**A common rotation separates the enantiomers**

We consider resonant three-state dynamics of a model rigid chiral rotor, without relaxation and with all molecules initially in level 0 ($J=0$). Three orthogonally polarized pulses drive $0\leftrightarrow a$, $a\leftrightarrow b$ and $0\leftrightarrow b$ in turn, where $a$ and $b$ are $J=1$ levels. The enantiomers are labelled by $\chi=\operatorname{sgn}(\mu_a\mu_b\mu_c)$, with dipole components along right-handed principal axes. At 400 ns their populations coincide (Fig. 1a), but their amplitudes are the two black points on opposite sides of the line $c_b=0$ (Fig. 1b).

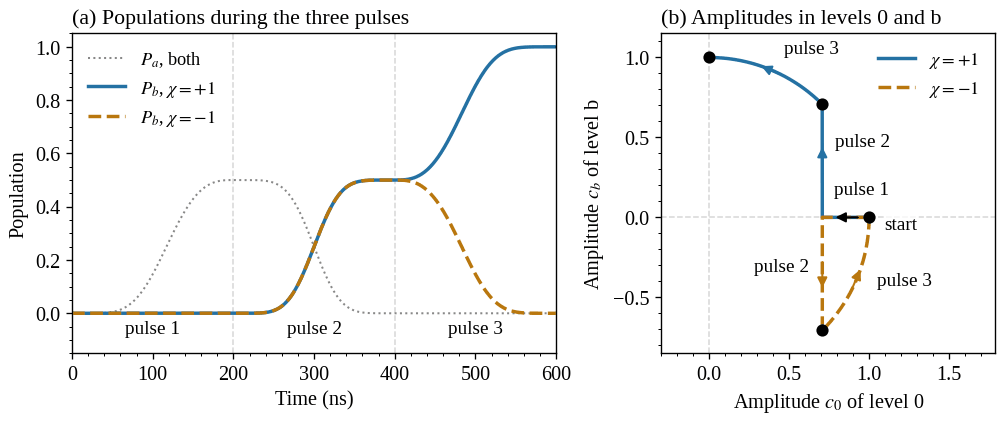

**Figure 1.** Calculated enantiomer-selective transfer with pulse areas $\pi/2$, $\pi$, $\pi/2$ and phases $0$, $0$, $\pi/2$. (a) Populations $P_a$ and $P_b$; vertical lines separate the pulses. (b) Interaction-picture amplitudes $c_0$ and $c_b$, both real for these phases; the amplitude of level $a$ is not drawn. Arrows show the direction of time. The paths coincide during pulse 1.

The angle that these two points subtend at the origin of Fig. 1b decides whether selection can be complete. It matches the angle between the level axes, and pulse 3 preserves it: with level $a$ empty, the pulse turns both state vectors counterclockwise through the same angle. The handedness is thus already encoded in orthogonal states before pulse 3, which only converts it into population.

Figure 1a allows a check. Midway through pulse 3, at 500 ns, the blue curve reads about 0.85, which places the $\chi=+1$ vector at $\arcsin\sqrt{0.85}\approx67^\circ$ from the $c_0$ axis. It started at $45^\circ$, so half the pulse has produced half the turn. The orange curve mirrors the blue one about $P_b=0.5$ throughout this pulse, as two orthogonal vectors in a plane require. Shifting the phase of pulse 3 by $\pi$ would reverse the rotation and exchange the enantiomers' destinations.